Relativistic evasion of Schiff screening for the electron electric dipole moment: solution key

Premises and conventions

One electron (charge −e, mass m) moves around a fixed point nucleus of charge Ze, whose spin is left out, in a uniform field F along z. Its electric dipole moment (EDM) d_e is treated in first order, and stationary states are understood order by order in F. Formulas are in atomic units, ħ = m = e = 4πε₀ = 1, so c = 1/α. In 2 × 2 blocks, γ⁰ = diag(1, −1), Σ = diag(σ, σ), and γ⁵ has +1 in both off-diagonal blocks. Then

H₀ = cγ⁵Σ·p + γ⁰c² + V,  V = −Z/r + Fz,
H_d = −d_e γ⁰Σ·E,  E = ∇V,

where E is the total field. For the ground state with angular momentum projection +1/2, the shift due to H_d is written ΔE = −K d_e F. The atomic EDM is d_atom = K d_e at F → 0.

1. On which parameters can K depend?

Measure lengths in a₀/Z, energies in Z²E_h and fields in Z³F_a, where a₀ is the Bohr radius, E_h the hartree and F_a = E_h/(ea₀). With x = Zr and ζ = Zz, the potential becomes v = −1/x + fζ and c becomes 1/a. The pure number K therefore depends on

a = Zα,  f = F/(Z³F_a),  ν = ħω/(Z²E_h),

the last for a field oscillating at angular frequency ω. Parts 2 to 5 take ν = 0; parts 3 and 4 also take f → 0.

2. Which part of H_d survives?

Σ·p commutes with γ⁰ and γ⁵, and [p, V] = −i∇V. Hence Σ·E = i[Σ·p, H₀], whose expectation value vanishes in an eigenstate of H₀. This is Schiff's theorem. What remains is

H_A = −d_e(γ⁰ − 1)Σ·E = 2d_e diag(0, σ·E),  (1)

which couples small components alone. Because γ⁰ and γ⁵ anticommute,

[γ⁰Σ·p, H₀] = −iγ⁰Σ·E + 2cγ⁰γ⁵p².

The left side again has zero expectation value, so H_d has the same expectation value as

H_B = 2ic d_e γ⁰γ⁵p².  (2)

Here F enters through the state. For radial functions starting as r^s, the surface terms at the nucleus are at most of order r^(2s−1), so both reductions hold for s > 1/2.

3. Find K as a function of a.

Write a state as (PΩ_κ, iQΩ_−κ)/x, with spherical spinors obeying σ·n Ω_κ = −Ω_−κ, where n is the radial unit vector. The field-free radial Hamiltonian is

h_κ(P, Q) = ((1/a² − 1/x)P − (Q′ − κQ/x)/a, (P′ + κP/x)/a − (1/a² + 1/x)Q).

The ground state has κ = −1 and energy s/a², with

s = √(1 − a²),  P ∝ x^s exp(−x),  Q = −aP/(1 + s).

P² and Q² carry the weights (1 + s)/2 and (1 − s)/2. Their common radial distribution has the moments

⟨1/x²⟩ = 2/[s(2s − 1)],  ⟨1/x⟩ = 1/s,  ⟨x⟩ = s + 1/2,  ⟨x²⟩ = (s + 1/2)(s + 1).

The nuclear part of (1) is a pseudoscalar, so it selects the κ = +1 part of the Stark correction to the state. Since ⟨Ω₊₁|cos θ|Ω₋₁⟩ = −1/3, this part is (f/3)(uP, wQ), where

(h₊₁ − s/a²)(uP, wQ) = x(P, Q).

Matching powers of x gives, with k = (1 + s)(1 + 2s)/4,

u = (1 − s)k + (1 + s)x/2 + sx²/2,
w = −(1 + s)k − (1 + s)x/2 + sx²/2.

The external field contributes to (1) through ⟨Ω₊₁|σ_z|Ω₊₁⟩ = −1/3, and the nuclear field through the cross term of Q and wQ:

K_ext = (1 − s)/3,  K_nuc = (2/3)(1 − s)⟨w/x²⟩.

Inserting the moments and adding gives

K = −2a²/(2s − 1).  (3)

As a check, operator (2) gives

K = −(2/3)⟨(u + w)[s(1 − s)/x² + 2s/x − 1] + 2u/x²⟩,

which also reduces to (3). In ⟨Σ·E⟩, the external part (1 + 2s)F/3 is cancelled by the nuclear part, as Schiff's theorem requires.

4. Find the limits and the crossover in a.

Small a. From 2s − 1 = 1 − a² − a⁴/4 − …,

K = −2a²(1 + a² + 5a⁴/4 + …).  (4)

Screening becomes complete as c → ∞. The power a² is that of the small-component weight, (1 − s)/2 ≈ a²/4. The leading term splits into K_ext ≈ a²/6 and K_nuc ≈ −13a²/6, so the nuclear field sets the sign. For hydrogen, to leading order,

d_atom = −2α²d_e.

Large a. With δ = 2s − 1, equation (3) becomes

K = −3/(2δ) + 1 + δ/2.

The pole at δ = 0, or a = √3/2, comes from the divergence of ⟨1/x²⟩ at the point nucleus and ends the range of (3). Every Z up to 83 lies below it.

Crossover. |K| increases monotonically with a and equals 1 when 2s² + 2s − 3 = 0. Thus s = (√7 − 1)/2, a = 0.568 and a/α = 77.9. In this model the EDM of a one-electron ion is suppressed up to Z = 77 and enhanced from Z = 78.

The parameter a = Zα runs along the horizontal axis of the figure, which compares |K| from (3), on a logarithmic scale and for ν = 0 and f → 0, with the leading term 2a² and with the three terms written in (4). The curves agree at small a, but at the crossover, a = 0.568, the leading term gives only 0.646. Beyond it both approximations fall increasingly short, as the full result climbs towards its pole at a = √3/2.

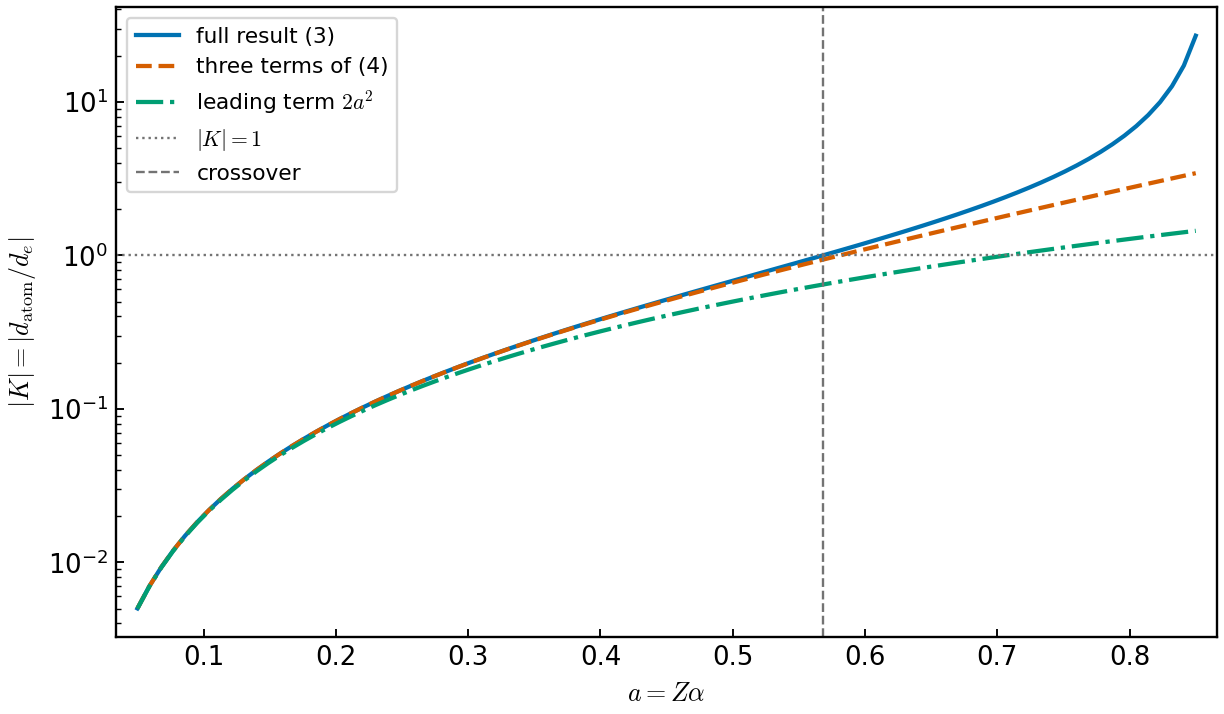

5. Find the dependence on field strength at order a².

The small component is now aσ·p/2 acting on ψ times the spin-up spinor, where ψ is the real, normalised Schrödinger ground state of scaled energy ε. Equation (1) gives

K = −(a²/(2f)) ∫[2(∇ψ·∇v)∂_ζψ − (∇ψ)²∂_ζv] d³x = −(a²/f)⟨∂_ζ(v²)⟩.

The second form follows from two integrations by parts, using ∇²ψ = 2(v − ε)ψ and ⟨∂_ζv⟩ = 0; angles are integrated first.

Small f. Put ψ ∝ exp(−S), so that ∇²S − (∇S)² + 2v = 2ε. Through third order in f the solution is ε = −1/2 − 9f²/4 and

S = x + fζ(1 + x/2) − f²[7(x² + ζ²)/16 + x(x² + 3ζ²)/24] + f³ζ[53(2 + x)/16 + 13(3x² + ζ²)/48 + x(x² + ζ²)/16].

Expanding exp(−2S) and integrating term by term gives

⟨∂_ζ(v²)⟩ = (2f + 971f³/60 + …)/(1 + 31f²/2 + …),

K = −2a²(1 − 889f²/120 + …).  (5)

The first term confirms (4). The field correction opposes the relative correction a² in (4) and equals it in size at f₁ = a√(120/889).

Large f. On the negative ζ axis, v has a saddle point at x = 1/√f, of height −2√f. It drops to the unperturbed level −1/2 at f₂ = 1/16. For larger f the saddle lies below that level. We use (5) for f ≪ f₂.

6. Find the dependence on frequency for a → 0 and f → 0.

Let the field be F cos ωt; its uniformity over the atom requires νa ≪ 1. The orbital motion is independent of spin, and H_d averages to −d_e σ_z⟨E_z⟩. Define K by writing the in-phase part of ⟨E_z⟩ as KF cos ωt. Ehrenfest's theorem gives ⟨E_z⟩ = −d²⟨z⟩/dt², and −⟨z⟩ is the polarisability times the applied field. Therefore

K = −ν² ∑ₙ gₙ/(νₙ² − ν²),

where νₙ are the scaled excitation energies and gₙ the oscillator strengths. The continuum is included as a principal value.

Small ν. The Stark energy in part 5 gives ∑ₙ gₙ/νₙ² = 9/2. To lowest order in each parameter,

K ≈ −2a² − 9ν²/2.

Relativity dominates the evasion of screening below ν₁ = 2a/3, and the time dependence dominates above it. The first pole is the 1s–2p resonance at ν₂ = 3/8.

Large ν. The sum rules ∑ₙ gₙ = 1 and ∑ₙ gₙνₙ² = ⟨∂²v/∂ζ²⟩ = (4π/3)ψ(0)² = 4/3 give

K ≈ 1 + 4/(3ν²),

so the electron's dipole becomes unscreened.

7. Evaluate for hydrogen 1s and scale with Z.

For Z = 1, a = 0.0072974. The two contributions are K_ext = 8.8753 × 10⁻⁶ and K_nuc = −1.1538 × 10⁻⁴. Equation (3) gives K = −1.06508 × 10⁻⁴, against −2α² = −1.06503 × 10⁻⁴; the leading relative correction is α² = 5.33 × 10⁻⁵.

Take F = 10⁵ V/cm and an assumed model value d_e = 10⁻²⁹ e cm. Then d_atom = −1.07 × 10⁻³³ e cm. The shift reverses with the spin projection, so the two sublevels split by 2|K|d_eF = 2.13 × 10⁻²⁸ eV, or 5.15 × 10⁻¹⁴ Hz. Here f = 1.94 × 10⁻⁵, and the relative field correction in (5) is −2.80 × 10⁻⁹.

The crossovers for hydrogen are listed with their scaling for light ions, a ≪ 1. The entry for f₁ also requires f₁ ≪ f₂, that is, Z ≪ 23.

f₁: F = 1.38 × 10⁷ V/cm, scaling as Z⁴
f₂: F = 3.21 × 10⁸ V/cm, scaling as Z³
ν₁: ħω = 0.132 eV, scaling as Z³
ν₂: ħω = 10.2 eV, scaling as Z²

For one-electron ions with point nuclei in a weak static field, (3) departs from its leading term as follows:

Z = 14: −2a² = −0.0209, K = −0.0211
Z = 29: −2a² = −0.0896, K = −0.0938
Z = 74: −2a² = −0.583, K = −0.853
Z = 83: −2a² = −0.734, K = −1.24